\section*{How a heated silica cube responds to a change}

A fused silica cube fills a recess in a metal body, so that its floor and four walls touch the metal. A heated plate covers the sixth face. The metal holds five faces at the sink temperature $T_s=$ 300 K, and the plate holds the top at 360 K. The edge of the cube is $a=$ 500 nm. The cube is a model: its conductivity is uniform, independent of temperature, and assumed to be $k=$ 1.4 W/(m\,K).

\textbf{Question.} One condition is changed at a time: a face temperature, the conductivity, the height, the width, or the contact at one face. Does the centre of the cube become warmer or cooler, and by how much?

\subsection*{The result to be used}

Let $\theta=T-T_s$ be the excess temperature and $\theta_0=$ 60 K its value on the heated face. In the steady state, without heat sources inside, Fourier's law with constant $k$ gives $\nabla^2\theta=0$. The solution sought is the bounded one. The temperature jumps at the edges where the heated face meets the walls.

\textbf{Rectangle.} Take $0<x<a$, $0<z<h$, with $\theta=\theta_0$ on $z=h$ and $\theta=0$ on the other three sides. The product $\sin(n\pi x/a)\sinh(n\pi z/a)$ satisfies Laplace's equation and vanishes on those three sides. On the heated side the constant is expanded in sines,
\begin{equation}
1=\frac{4}{\pi}\sum_{n\ \mathrm{odd}}\frac{1}{n}\sin\frac{n\pi x}{a},\qquad 0<x<a,
\end{equation}
because $(2/a)\int_0^a\sin(n\pi x/a)\,dx$ equals $4/(n\pi)$ for odd $n$ and zero for even $n$. Matching term by term gives
\begin{equation}
\theta=\frac{4\theta_0}{\pi}\sum_{n\ \mathrm{odd}}\frac{\sin(n\pi x/a)\,\sinh(n\pi z/a)}{n\,\sinh(n\pi h/a)} .
\end{equation}

\textbf{Box.} Let the cross-section be $0<x<a$, $0<y<w$, and the height $0<z<h$. The heated face, $z=h$, now needs a product of two sine series:
\begin{equation}
\theta=\frac{16\theta_0}{\pi^2}\sum_{m,n\ \mathrm{odd}}
\frac{\sin(m\pi x/a)\,\sin(n\pi y/w)}{mn}\,
\frac{\sinh(g_{mn}z)}{\sinh(g_{mn}h)},
\qquad
g_{mn}=\pi\sqrt{\frac{m^2}{a^2}+\frac{n^2}{w^2}} .
\end{equation}

At the centre, $\sinh(gh/2)/\sinh(gh)=1/[2\cosh(gh/2)]$. The ratio $C=\theta_{\mathrm{centre}}/\theta_0$ is therefore
\begin{equation}
C=\frac{8}{\pi^2}\sum_{m,n\ \mathrm{odd}}
\frac{(-1)^{(m+n)/2-1}}{mn\,\cosh(g_{mn}h/2)} .
\end{equation}
Call $C$ the \emph{weight} of the heated face. It is the fraction of that face's excess temperature which appears at the centre.

\textbf{Superposition.} If all six faces of a box are at $\theta_0$, the whole box is at $\theta_0$. The six weights therefore add up to 1. In a cube they are equal by symmetry, so each is $1/6$. The same argument for the four sides of a square gives $1/4$. The centre of the silica cube has an excess of $\theta_0/6=$ 10 K and a temperature of 310 K.

\textbf{Decay.} At a distance $d=h-z$ below the heated face, each mode has the factor
\begin{equation}
\frac{\sinh(gz)}{\sinh(gh)}=e^{-gd}\,\frac{1-e^{-2gz}}{1-e^{-2gh}} .
\end{equation}
Far from both ends of a tall body, the slowest mode falls as $e^{-\pi d/a}$ in the rectangle and as $e^{-\sqrt2\,\pi d/a}$ in a box of square cross-section. The second pair of cold walls makes the decay steeper.

\subsection*{Change 1: one face becomes warmer}

\textbf{Reasoning.} The problem is linear, and every face of the cube has a positive weight of $1/6$. Warming any one face warms the centre by a sixth of the step. It does not matter whether the face is the heated top, a wall or the floor.

\textbf{Calculation.} A step of 6 K on one face raises the centre by 1 K. If the metal body warms by this step while the plate stays at its temperature, five faces contribute and the centre rises by 5 K.

\subsection*{Change 2: the conductivity rises}

\textbf{Reasoning.} All face temperatures are prescribed, and $k$ does not appear in $\nabla^2\theta=0$. The centre temperature stays where it was. The heat flux is $k$ times an unchanged gradient, so it grows in proportion to $k$.

\textbf{Calculation.} Take the heat $Q_f$ that passes through the floor into the sink, counted positive downwards. Integrating $k\,\partial\theta/\partial z$ over $z=0$, with $\int_0^a\sin(m\pi x/a)\,dx=2a/(m\pi)$ for odd $m$, gives for the cube
\begin{equation}
Q_f=k\,a\,\theta_0\,\frac{64}{\pi^3}\sum_{m,n\ \mathrm{odd}}
\frac{\sqrt{m^2+n^2}}{m^2n^2\,\sinh\!\left(\pi\sqrt{m^2+n^2}\right)} .
\end{equation}
With the assumed $k$ this is 2.89 $\mu$W. If the assumed conductivity is raised to 1.75 W/(m\,K), the flow becomes 3.61 $\mu$W, an increase of 25\%. The change at the centre is zero.

The formula also covers a change of scale. Doubling all three edges at fixed face temperatures doubles $Q_f$, and the centre temperature again stays the same, because $C$ contains only ratios of lengths.

\subsection*{Change 3: the height is doubled}

The box now has the cross-section $a\times a$ and the height $2a$. The centre is the point at mid-height.

\textbf{Reasoning: sign.} Heat both ends of the tall box to $\theta_0$. Its central cube then has cold walls, and the planes which bound it above and below are cooler than $\theta_0$. By the maximum principle its centre is cooler than that of a cube with both ends at $\theta_0$. The two ends contribute equally at the centre, so the weight of one end has fallen. The centre cools.

\textbf{Reasoning: size.} The heated face is farther from the centre by $a/2$. The slowest mode loses a factor $e^{-\pi/\sqrt2}=$ 0.108 over this distance. The excess should drop from 10 K to about 1.08 K.

\textbf{Calculation.} With $w=a$ and $h=2a$ the double sum gives the weight $C_t=$ 0.0190. The excess at the centre is 1.14 K, so the centre cools by 8.86 K.

\subsection*{Change 4: one width is doubled}

Now the height is $a$ again, and the heated face measures $a\times 2a$.

\textbf{Reasoning.} This is the tall box of Change 3 laid on its side, with a long face heated instead of an end. It has two end faces of weight $C_t$ and four long faces of equal weight $C_w$. The six weights add up to 1:
\begin{equation}
2C_t+4C_w=1
\quad\Longrightarrow\quad
C_w=\frac14-\frac{C_t}{2} .
\end{equation}
Since $C_t$ is below $1/6$, $C_w$ is above $1/6$, and the centre warms. Since $C_t$ is positive, $C_w$ stays below $1/4$. The rise is therefore less than $\theta_0/12=$ 5 K.

\textbf{Calculation.} The double sum with $w=2a$ and $h=a$ gives $C_w=$ 0.240, in agreement with the sum rule. The centre warms by 4.43 K. If the box is made longer still, the weight of its ends tends to zero and $C_w$ tends to $1/4$, the value for the square.

The two stretches thus have opposite signs. Extra height moves the heat source away, while extra width moves two cold walls away.

The excess temperature at the centre is plotted against the length of the stretched edge, either the height or one width, with the other two edges kept at $a=$ 500 nm and the heated face at $\theta_0=$ 60 K. Both curves start from the cube's 10 K: the one for the height falls towards zero, while the one for the width rises and levels off below $\theta_0/4=$ 15 K. When the width has doubled, most of its possible rise has already taken place.

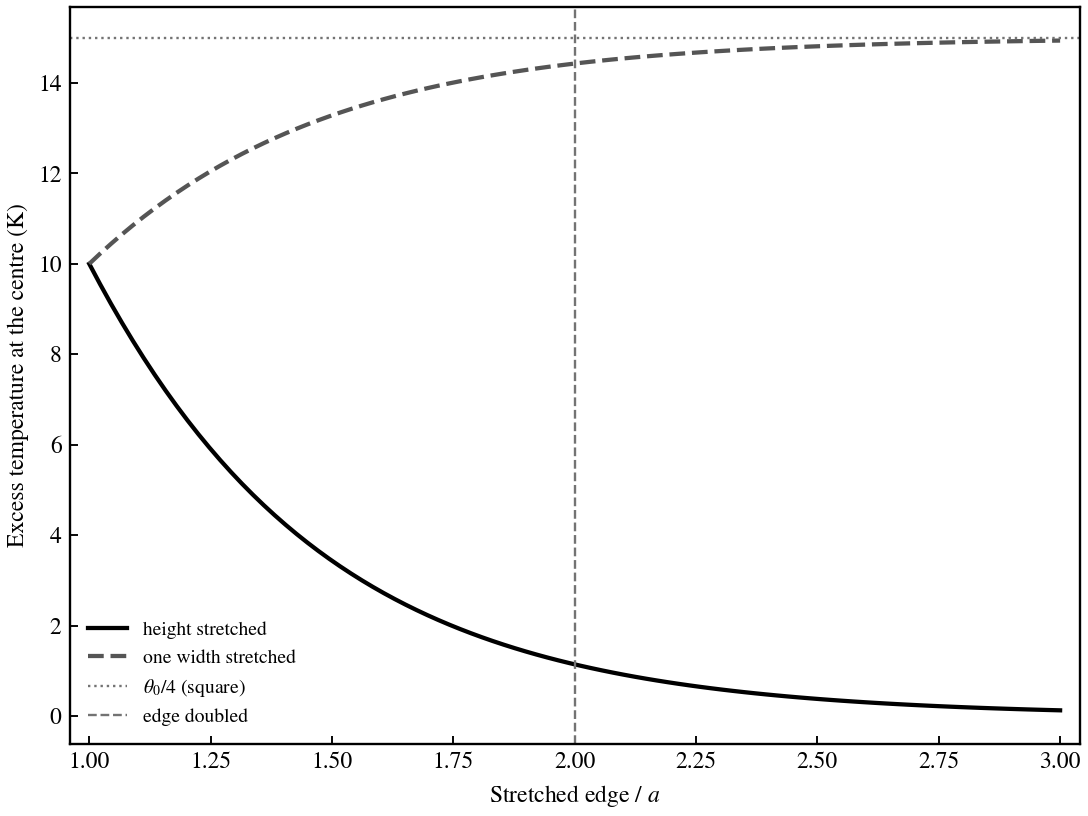

\subsection*{Change 5: one face loses its contact}

Let one of the five sink faces of the original cube lose contact, so that no heat crosses it.

\textbf{Reasoning: the floor.} A mirror image below the insulated floor makes a box of height $2a$ with two heated ends. The floor is its mid-plane and has a positive excess. The new field is the old one plus the field of a cube with this warm floor and five cold faces. The added field is positive, so the centre warms.

For the size, replace the vertical factor by $\cosh(gz)/\cosh(gh)$, which has zero slope at $z=0$ and equals 1 at $z=h$. With $\gamma=ga$, its value at the centre of the cube is
\begin{equation}
\frac{\cosh(\gamma/2)}{\cosh\gamma}
=\frac{1}{2\cosh(\gamma/2)}\left(1+\frac{1}{\cosh\gamma}\right),
\end{equation}
because $2\cosh^2(\gamma/2)=1+\cosh\gamma$. Each mode grows by the fraction $1/\cosh\gamma$, which is 2.35\% for the first mode, where $\gamma=\sqrt2\,\pi$. The centre should warm by a few tenths of a kelvin.

\textbf{Calculation: the floor.} Summing all modes gives the weight $C_f=$ 0.1708 and a rise of 0.245 K.

\textbf{Reasoning: a wall.} Now the floor is in contact and one wall is insulated. Five faces have prescribed temperatures, and their weights add up to 1, since a uniform temperature also satisfies the condition of zero flux. The face opposite the insulated wall has the weight $C_f$, by rotation of the previous case. The four faces next to that wall, among them the heated top, share the rest equally:
\begin{equation}
C_s=\frac{1-C_f}{4} .
\end{equation}
Because $C_f$ exceeds $1/6$ slightly, $C_s$ lies slightly below $5/24$. The rise is a little less than $\theta_0/24=$ 2.50 K.

\textbf{Calculation: a wall.} The sum rule gives $C_s=$ 0.2073 and a rise of 2.44 K. Losing a wall contact warms the centre 9.9 times as much as losing the floor contact. The walls take up much of the heat before it can reach the floor.

\subsection*{Summary of the responses}

\begin{center}
\begin{tabular}{lr}
\hline
Change to the original cube & Change at the centre (K)\\
\hline
One face warmer by 6 K & $+$1\\
Higher conductivity & 0\\
Height doubled & $-$8.86\\
One width doubled & $+$4.43\\
Floor contact lost & $+$0.245\\
One wall contact lost & $+$2.44\\
\hline
\end{tabular}
\end{center}

These values hold under the premises used: steady conduction by Fourier's law, constant and uniform $k$, no internal sources, uniform temperatures on the faces in contact, and zero flux through a face that has lost contact.